## Gradient of a dopant-profile misfit with respect to D(x)

**Question.** I am calibrating a diffusion simulator for phosphorus in a damaged silicon surface layer. The damage makes the diffusivity depend on depth, so my unknown is a whole function $D(x)$. The model is $C_t=\nabla\cdot(D\nabla C)$ with zero flux at the boundary, and I minimise

$$J=\tfrac12\int_\Omega (C(T)-C_m)^2\,dx ,$$

where $C_m$ is the measured profile at the end time $T$. How do I get the derivative of $J$ with respect to $D$ at every point without rerunning the simulator for each one? Where does the sign come from, and what happens to the boundary terms?

---

**Answer.** Solve one additional diffusion problem backward in time,

$$-\lambda_t=\nabla\cdot(D\nabla\lambda),\qquad D\,\partial_n\lambda=0,\qquad \lambda(T)=C(T)-C_m ,$$

and form

$$\boxed{\,g(x)=\frac{\delta J}{\delta D(x)}=-\int_0^T\nabla\lambda\cdot\nabla C\,dt\,}$$

Here $g$ is the density for which $\delta J=\int_\Omega g\,\delta D\,dx$ to first order.

### Premises

- $\Omega$ is a bounded Lipschitz domain, and $D(x)$ is bounded with $D\ge D_{\min}>0$. It depends on neither $C$ nor $t$.
- The initial profile $C_0$ and the measured profile $C_m$ are square integrable and do not depend on $D$.
- The equations hold in weak form. With $\langle\cdot,\cdot\rangle$ the pairing of $H^1(\Omega)$ with its dual, for every $v\in H^1(\Omega)$ and almost every $t$,

$$\langle C_t,v\rangle+\int_\Omega D\nabla C\cdot\nabla v\,dx=0,\qquad C(0)=C_0, \tag{1}$$

$$-\langle \lambda_t,v\rangle+\int_\Omega D\nabla \lambda\cdot\nabla v\,dx=0,\qquad \lambda(T)=C(T)-C_m. \tag{2}$$

Zero flux is contained in (1) and (2), because integrating the divergence by parts leaves no boundary term when the normal flux vanishes.

Under these premises Lions' theorem gives (1) a unique solution with $C\in L^2(0,T;H^1)$ and $C_t\in L^2(0,T;(H^1)')$. The substitution $t\to T-t$ turns (2) into a problem of the form (1), so $\lambda$ exists in the same class. For two functions of this class the product rule $\frac{d}{dt}\int uv\,dx=\langle u_t,v\rangle+\langle v_t,u\rangle$ holds.

### Step 1: perturb the diffusivity

Replace $D$ by $\tilde D=D+\delta D$ with $\delta=\|\delta D\|_\infty\le D_{\min}/2$. Let $\tilde C$ be the new solution and $w=\tilde C-C$. Since

$$\tilde D\nabla\tilde C-D\nabla C=D\nabla w+\delta D\,\nabla\tilde C ,$$

subtracting the two weak equations gives

$$\langle w_t,v\rangle+\int_\Omega D\nabla w\cdot\nabla v\,dx=-\int_\Omega\delta D\,\nabla\tilde C\cdot\nabla v\,dx,\qquad w(0)=0. \tag{3}$$

### Step 2: expand the misfit

Inserting $\tilde C(T)=C(T)+w(T)$ into the square gives

$$\Delta J=\int_\Omega (C(T)-C_m)\,w(T)\,dx+\tfrac12\int_\Omega w(T)^2dx. \tag{4}$$

The first integral contains $w(T)$, which would need a new simulation for each $\delta D$. The adjoint removes it.

### Step 3: eliminate $w(T)$

By the end condition in (2), the first integral in (4) is $\int\lambda(T)w(T)\,dx$. Because $w(0)=0$, the product rule gives

$$\int_\Omega\lambda(T)w(T)\,dx=\int_0^T\big(\langle\lambda_t,w\rangle+\langle w_t,\lambda\rangle\big)dt .$$

Equation (2) with $v=w$ and equation (3) with $v=\lambda$ supply the two terms:

$$\langle\lambda_t,w\rangle=\int_\Omega D\nabla\lambda\cdot\nabla w\,dx,$$

$$\langle w_t,\lambda\rangle=-\int_\Omega D\nabla w\cdot\nabla\lambda\,dx-\int_\Omega\delta D\,\nabla\tilde C\cdot\nabla\lambda\,dx .$$

The terms with $D$ cancel, so

$$\Delta J=-\int_0^T\!\!\int_\Omega\delta D\,\nabla\lambda\cdot\nabla\tilde C\,dx\,dt+\tfrac12\int_\Omega w(T)^2dx. \tag{5}$$

No term has been dropped. The minus sign comes from moving the divergence in the source $\nabla\cdot(\delta D\nabla\tilde C)$ onto $\lambda$.

### Step 4: bound the remainder

Put $\tilde C=C+w$ in (5):

$$\Delta J=\int_\Omega g\,\delta D\,dx+r,\qquad r=-\int_0^T\!\!\int_\Omega\delta D\,\nabla\lambda\cdot\nabla w\,dx\,dt+\tfrac12\int_\Omega w(T)^2dx .$$

To show that $r$ is of second order, take $v=w$ in (3) and integrate over time:

$$\tfrac12\int_\Omega w(T)^2dx+\int_0^T\!\!\int_\Omega\tilde D|\nabla w|^2dx\,dt=-\int_0^T\!\!\int_\Omega\delta D\,\nabla C\cdot\nabla w\,dx\,dt .$$

Let $\|\cdot\|$ be the $L^2$ norm over $\Omega\times(0,T)$. Since $\tilde D\ge D_{\min}/2$, the Cauchy–Schwarz inequality yields

$$\|\nabla w\|\le\frac{2\delta}{D_{\min}}\|\nabla C\|,\qquad \tfrac12\int_\Omega w(T)^2dx\le\frac{2\delta^2}{D_{\min}}\|\nabla C\|^2 ,$$

and therefore

$$|r|\le\frac{2\delta^2}{D_{\min}}\,\|\nabla C\|\,\big(\|\nabla\lambda\|+\|\nabla C\|\big).$$

The remainder is quadratic in $\delta$, so $g$ is the gradient density. One forward and one backward solution determine it for all directions $\delta D$, including discontinuous ones.

### Numerical illustration: a damaged silicon film

Take a one-dimensional model film $0<x<L$ of thickness 100 nm, closed to phosphorus at both faces and annealed for 100 s. Let damage raise the diffusivity towards the surface according to the assumed law

$$D(x)=D_s s^2,\qquad s=1-x/b,$$

with assumed values $D_s$ = 10⁻¹³ cm²/s and $b$ = 200 nm. At the deep face $D$ is then 2.50 × 10⁻¹⁴ cm²/s, so the lower bound on $D$ holds.

**A closed-form mode.** Define $q=\ln(1/s)$, $\nu=\pi/\ln(1/s_L)$ with $s_L=1-L/b$, and

$$\varphi=\frac{1}{\sqrt s}\Big(\cos\nu q-\frac{\sin\nu q}{2\nu}\Big),\qquad \varphi'=-\frac1b\Big(\nu+\frac1{4\nu}\Big)\frac{\sin\nu q}{s^{3/2}} .$$

The derivative vanishes at both faces, where $\nu q=0$ and $\nu q=\pi$. Differentiating $D\varphi'$ gives

$$(D\varphi')'=-\mu\varphi,\qquad \mu=\frac{D_s}{b^2}\Big(\nu^2+\frac14\Big).$$

**Profiles.** Let the initial profile be $C_0=\bar C+A\varphi$ and the made-up measured profile $C_m=\bar C+B\varphi$, with $\bar C$ = 10¹⁹ cm⁻³, $A$ = 5 × 10¹⁸ cm⁻³ and $B$ = 2 × 10¹⁸ cm⁻³. Since $\varphi$ falls from 1 to $-1/\sqrt{s_L}$, both profiles are positive. The forward and adjoint solutions are

$$C=\bar C+Ae^{-\mu t}\varphi,\qquad \lambda=(a-B)e^{-\mu(T-t)}\varphi,\qquad a=Ae^{-\mu T}.$$

The product of the two exponentials does not depend on $t$, so the boxed formula becomes

$$g(x)=-T\,a\,(a-B)\,\varphi'(x)^2 .$$

A measured profile flatter than the simulated one ($B$ = 2 × 10¹⁸ cm⁻³) makes $g$ negative throughout the interior, whereas a less flattened one ($B$ = 4 × 10¹⁸ cm⁻³) makes it positive. The curves show $g(x)$ for these two values of $B$, with $A$ = 5 × 10¹⁸ cm⁻³, $T$ = 100 s and the same $D(x)$. Both vanish at the two faces and are largest in magnitude in the deeper half of the film.

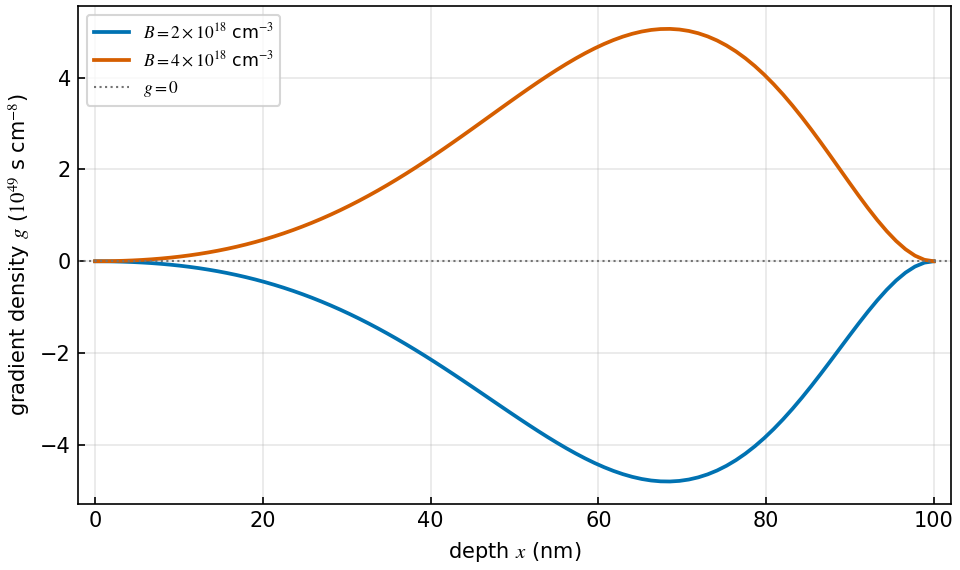

**Sensitivity to the outer layer.** Change $D$ by the fraction $\varepsilon$ in $0<x<d$, with $d$ = 35 nm, so that $\delta D=\varepsilon D$ there and zero below. The relative sensitivity is

$$S=\frac1J\frac{dJ}{d\varepsilon}\Big|_{\varepsilon=0}=\frac{-Ta(a-B)\int_0^dD\varphi'^2dx}{\frac12(a-B)^2\int_0^L\varphi^2dx}.$$

Multiplying the mode equation by $\varphi$ and integrating by parts gives $\int_0^LD\varphi'^2dx=\mu\int_0^L\varphi^2dx$. With $dx=b\,s\,dq$, the integrand $D\varphi'^2dx$ is proportional to $\sin^2(\nu q)\,dq$. Hence

$$S=-\frac{2\mu T\,a}{a-B}\,f,\qquad f=\frac{\int_0^dD\varphi'^2dx}{\int_0^LD\varphi'^2dx}=\frac{\nu q_d}{\pi}-\frac{\sin 2\nu q_d}{2\pi},\qquad q_d=\ln\frac{1}{1-d/b}.$$

The numbers are $\mu T$ = 0.520, $a$ = 2.97 × 10¹⁸ cm⁻³ and $f$ = 0.121, which give $S$ = **−0.384**. To first order, raising $D$ by 1 % in the outer layer changes the misfit by −0.384 %. The sign is negative because $a>B$: the simulated profile is less flattened than the measured one, and faster diffusion brings it closer.

**Check without the adjoint.** Divide the film into 30 equal cells of width $h$. Let the flux through the inner face $x_i=ih$ be $-D(x_i)(C_{i+1}-C_i)/h$ and the flux through the outer faces zero. Advance the cell values by the matrix exponential, and evaluate $J$ by the midpoint sum. Raising and lowering $D$ by 1 % at the inner faces with $x_i<d$ gives the central difference quotient $S$ = −0.382. It differs from the adjoint value by 0.51 %.